# Hankel sum rule and steady error of balanced thermal reduction: limits and scaling

## 1. Network and conventions

Take a finite linear RC network with constant coefficients,

$$C\dot\theta+G\theta=bP,\qquad y=b^T\theta .$$

Here $\theta$ holds the node temperatures above the coolant, the capacity matrix $C$ is diagonal and positive, and the conductance matrix $G$ is symmetric positive definite. The port is collocated: one vector $b\neq0$ distributes the power $P$ and weights the measured temperature rise $y$.

With $x=C^{1/2}\theta$, $M=C^{-1/2}GC^{-1/2}$ and $\beta=C^{-1/2}b$,

$$\dot x=-Mx+\beta P,\qquad y=\beta^Tx .$$

Diagonalise $M$, with eigenvalues $1/\tau_i$. Merging equal eigenvalues and dropping modes with $\beta_i=0$ leaves a minimal system of the same form, of order $n$. Its thermal impedance is

$$Z(s)=\sum_{i=1}^n\frac{r_i}{1+s\tau_i},\qquad r_i=\beta_i^2\tau_i>0 ,$$

and its steady resistance is $R=Z(0)=\beta^TM^{-1}\beta$.

## 2. Sum rule and truncation error

Because $M$ is symmetric and the port is collocated, the controllability and observability Gramians equal one matrix $W$, the solution of

$$MW+WM=\beta\beta^T. \tag{1}$$

Minimality makes $W$ positive definite. The Hankel singular values $\sigma_i$, defined as the square roots of the eigenvalues of the Gramian product, are therefore the eigenvalues of $W$.

They are distinct. A repeated $\sigma$ would have an eigenvector $v\perp\beta$, and (1) would give $W(Mv)=-\sigma Mv$, contradicting positivity. Order them as $\sigma_1>\dots>\sigma_n$.

Multiply (1) by $M^{-1}$ and take the trace:

$$\sum_{i=1}^n\sigma_i=\frac R2. \tag{2}$$

Balanced truncation rotates to the eigenbasis of $W$ and keeps the first $k<n$ coordinates, giving an impedance $Z_k$. The retained block of $M$ is symmetric positive definite. Since $W$ is now diagonal, the retained blocks satisfy (1) by themselves, and the same trace gives $Z_k(0)=2\sum_{i\le k}\sigma_i$.

For a stable minimal system with distinct $\sigma_i$, the Enns–Glover theorem bounds $|Z-Z_k|$ at every real frequency $\omega$ by twice the discarded sum. The steady error reaches this bound:

$$Z(0)-Z_k(0)=\max_\omega|Z(\mathrm i\omega)-Z_k(\mathrm i\omega)|=2\sum_{i>k}\sigma_i. \tag{3}$$

The truncated model thus underestimates the steady temperature rise for $P>0$. Define the relative error $\varepsilon_k=2\sum_{i>k}\sigma_i/R$.

## 3. Dimensional analysis and spectral limits

In the eigenbasis of $M$, (1) gives

$$W_{ij}=\tfrac12\sqrt{r_ir_j}\,\kappa_{ij},\qquad \kappa_{ij}=\frac{2\sqrt{\tau_i\tau_j}}{\tau_i+\tau_j}=\operatorname{sech}\frac{\ell_i-\ell_j}{2}, \tag{4}$$

where $\ell_i=\ln(\tau_i/\tau_0)$ and the reference time $\tau_0$ is arbitrary. Hence:

- The $\sigma_i$ have the unit K/W and scale with a common factor on all resistances.
- A common factor on all capacities leaves them unchanged.
- $\varepsilon_k$ is a function of $2n-2$ ratios, $n-1$ of resistances and $n-1$ of times.

**Clustered time constants.** Let the $\ell_i$ span a small range $\Delta$, so that $\kappa_{ij}=1-(\ell_i-\ell_j)^2/8+O(\Delta^4)$. At zeroth order $W$ has rank one, with eigenvalue $R/2$ and eigenvector components $\sqrt{r_i/R}$. First-order perturbation theory shifts this eigenvalue by $-RV/8$, where $V$ is the variance of $\ell_i$ with weights $r_i/R$. Then

$$\varepsilon_1=\frac V4+O(\Delta^4).$$

**Separated time constants.** For $\tau_i\ll\tau_j$, $\kappa_{ij}\simeq2\sqrt{\tau_i/\tau_j}$. If all pairs are separated and the $r_i$ are distinct, second-order perturbation theory gives the eigenvalues of $W$ as

$$\frac{r_i}{2}+\sum_{j\ne i}\frac{r_ir_j\kappa_{ij}^2}{2(r_i-r_j)}+O(\kappa^3).$$

In this limit the states are ranked by resistance. A pair crosses over to strong mixing where $\kappa_{ij}\sqrt{r_ir_j}\sim|r_i-r_j|$.

## 4. Die on a base plate

Power enters a die of capacity $C_1$, which is joined through $R_1$ to a plate of capacity $C_2$. The plate is joined through $R_2$ to the coolant, so $R=R_1+R_2$. Two ratios remain, $q$ and $c$, with the abbreviation $g$:

$$q=\frac{R_1}{R},\qquad c=\frac{C_1}{C_2},\qquad g=1+\frac{c}{1-q}.$$

With $\beta=(C_1^{-1/2},0)^T$, the system matrix and the solution of (1) are

$$M=\frac1{R_1C_1}\begin{pmatrix}1&-\sqrt c\\-\sqrt c&g-1\end{pmatrix},\qquad W=\frac R{2g}\begin{pmatrix}q+g-1&\sqrt c\\\sqrt c&1-q\end{pmatrix}.$$

Write $\varepsilon=\varepsilon_1$, so that $\sigma_1=(1-\varepsilon)R/2$ and $\sigma_2=\varepsilon R/2$. Equating their product to $\det W$ gives

$$\varepsilon(1-\varepsilon)=D\equiv\frac{q(1-q)}{g^2},\qquad \varepsilon=\frac{1-\sqrt{1-4D}}{2}. \tag{5}$$

### Limits

For small $c$, use $D=q(1-q)-2qc+O(c^2)$ and $d\varepsilon=dD/(1-2\varepsilon)$. At $q=1/2$, (5) becomes $\varepsilon=\tfrac12-\sqrt{c(1+c)}/(1+2c)$. In the other three limits $D\to0$, and $\varepsilon=D+D^2+O(D^3)$. Each limit holds the other ratio fixed.

| Limit | Relative error $\varepsilon$ |
|---|---|
| $c\to0$, $q\ne\frac12$ | $\min(q,1-q)-\dfrac{2qc}{\lvert1-2q\rvert}+O(c^2)$ |
| $c\to0$, $q=\frac12$ | $\frac12-\sqrt c+O(c^{3/2})$ |
| $c\to\infty$ | $\dfrac{q(1-q)^3}{c^2}\left[1-\dfrac{2(1-q)}{c}+O(c^{-2})\right]$ |
| $q\to0$ | $\dfrac{q}{(1+c)^2}\left[1-\dfrac{c(4+3c)}{(1+c)^2}\,q+O(q^2)\right]$ |
| $u=1-q\to0$ | $\dfrac{u^3}{c^2}\left[1-\left(1+\dfrac2c\right)u+O(u^2)\right]$ |

### Crossovers

**Capacity crossover.** At $c=1-q$, or $RC_1=R_2C_2$, $g=2$ and $D$ is a quarter of its value at $c=0$. Well below this point the lost resistance tends to the smaller of $R_1$ and $R_2$. Well above it the error falls as $c^{-2}$.

**Resistance crossover.** For small $c$, $1-4D=(1-2q)^2+8qc+O(c^2)$. The two terms are comparable at $|1-2q|\simeq2\sqrt c$, and within this band the cusp of $\min(q,1-q)$ is rounded off.

A rounded peak takes the place of the cusp in each curve of $\varepsilon$ against $q$, drawn from (5) for $c$ = 0.0025, $1/10$ and $1$. At the smallest $c$, that of the model transistor below, the flanks stay close to $\min(q,1-q)$, but the error at $q=1/2$ is 0.450 instead of $1/2$. As $c$ grows, the peak drops and moves to smaller $q$.

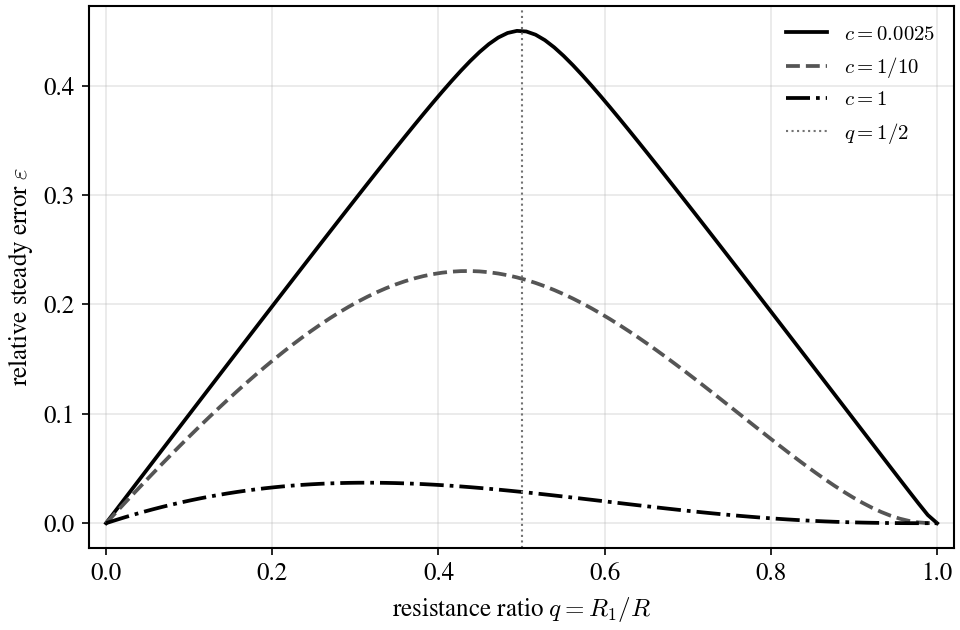

### Retained time constant

The one-state model is $Z_1=(1-\varepsilon)R/(1+s\tau_*)$, with $\tau_*=1/M_{11}$ in the balanced basis. In that basis (1) gives $\beta_i^2=2\sigma_iM_{ii}$. The rotation preserves $|\beta|^2=1/C_1$ and $\operatorname{tr}M=g/(R_1C_1)$. Solving these two conditions for $M_{11}$ yields

$$\tau_*=RC_1\,\frac{1-2\varepsilon}{1-\varepsilon g/q}. \tag{6}$$

For $c\to0$ and $q>1/2$, $\varepsilon\to1-q$ and $\tau_*\simeq R_1C_1$. For $q<1/2$ the denominator is $c/[(1-2q)(1-q)]+O(c^2)$, so

$$\tau_*\simeq(1-2q)^2R_2C_2 .$$

The retained time therefore passes from the die scale to the plate scale as $q$ falls through $1/2$. On the plate side it is shorter than $R_2C_2$ by the factor $(1-2q)^2$.

## 5. Numbers for a model transistor

Model a silicon carbide transistor on a copper base plate with the assumed parameters $C_1$ = 0.01 J/K, $C_2$ = 4 J/K and $R_1$ = 0.3 K/W, and four assumed cooling resistances $R_2$. All results belong to this model. The power is 100 W, and $c$ = 0.00250.

| $R_2$ (K/W) | $q$ | $\varepsilon$ from (5) | Small-$c$ form | Steady error $\varepsilon RP$ (K) | $\tau_*$ from (6) (ms) |
|---|---|---|---|---|---|
| 0.1 | 0.750 | 0.2427 | 0.2425 | 9.71 | 3.06 |
| 0.2 | 0.600 | 0.3861 | 0.3850 | 19.3 | 3.23 |
| 0.3 | 0.500 | 0.4502 | 0.4500 | 27.0 | 6.28 |
| 1 | 0.231 | 0.2286 | 0.2286 | 29.7 | 1180 |

The third row uses the form for $q=1/2$. In all four rows the expansion agrees with (5) to within one percent.

The capacity crossover lies at $R_2=R_1c/(1-c)$ = 7.52 × 10⁻⁴ K/W, below every row. The resistance crossover spans $R_2$ from 0.245 to 0.367 K/W and contains the third row.

In the first row $\tau_*$ is near $R_1C_1$ = 3 ms. In the last it is near $(1-2q)^2R_2C_2$ = 1.16 s, whereas $R_2C_2$ = 4 s.

**Three nodes.** Take $R_2$ = 0.2 K/W and insert a substrate node of assumed capacity 0.1 J/K. It divides $R_1$ into an assumed 0.1 K/W on the die side and the remaining 0.200 K/W. Diagonalising (4) gives the Hankel singular values 0.142, 0.0771 and 0.0309 K/W, whose sum is $R/2$ = 0.250 K/W.

| States kept, $k$ | $2\sum_{i>k}\sigma_i$ (K/W) | $Z(0)-Z_k(0)$ from the truncated matrices (K/W) | Steady error (K) |
|---|---|---|---|
| 1 | 0.2159 | 0.2159 | 21.6 |
| 2 | 0.06177 | 0.06177 | 6.18 |

By (3), the last column also bounds the amplitude of the periodic temperature error for a sinusoidal power component of amplitude 100 W at any frequency.